# How a fast crystal edge grows itself away

We followed the upper edge of a flat, six-sided crystal in a geometrical growth model. Three slow edges alternate with three fast ones, and each advances outwards at a constant, chosen speed. The followed edge is green in Fig. 1; its two sloping neighbours are slow.

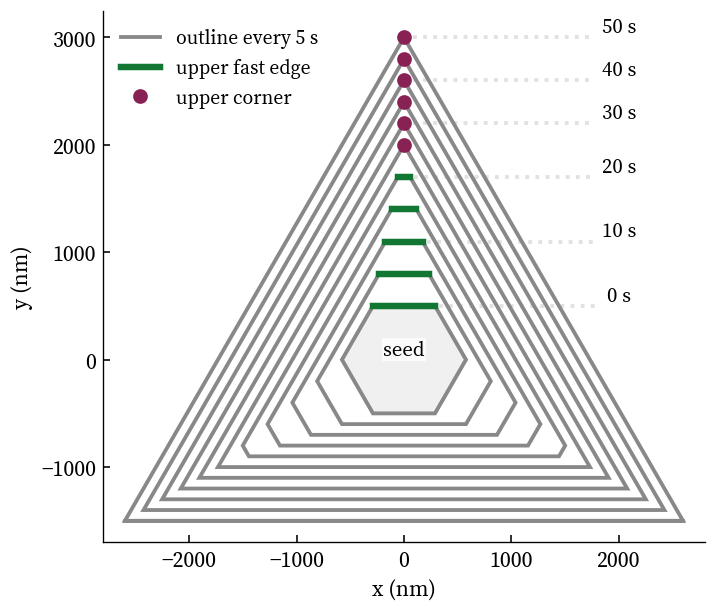

**Figure 1.** Calculated outlines of a crystal growing from a regular hexagonal seed, drawn every 5 s. Green bars show the upper fast edge; dark red dots show the corner that replaces it. Times on the right refer to the heights marked by dotted lines.

## A chase towards a moving corner

The green edge climbs 300 nm between outlines, a speed of 60 nm/s. The dots above it are more closely spaced: the corner climbs only 200 nm per interval, or 40 nm/s. This is twice the speed of the slow edges, as the downward steps of the base confirm. The factor of two is geometrical: the sloping edges advance along directions 60° either side of vertical, so their meeting point rises at $1/\cos 60^\circ = 2$ times their speed.

That meeting point exists before the first dot appears. Extending the seed's upper sloping sides places it at $y = 1000$ nm, 500 nm above the green edge. The edge gains 100 nm on it per interval and must catch it after five. Counting five outlines outwards from the seed leads to the first dot, where the green edge has shrunk to nothing. From then on the top of the crystal rises more slowly, although no edge has changed speed.

The same chase sets the condition for a triangle. At exactly 40 nm/s, the green edge would stay 500 nm behind the meeting point and keep its initial width indefinitely; any slower, and it would widen. The sharp tip also relies on speed being independent of length. If short edges advance more slowly, as they can when growth must start new atomic rows, a narrow blunt tip may survive.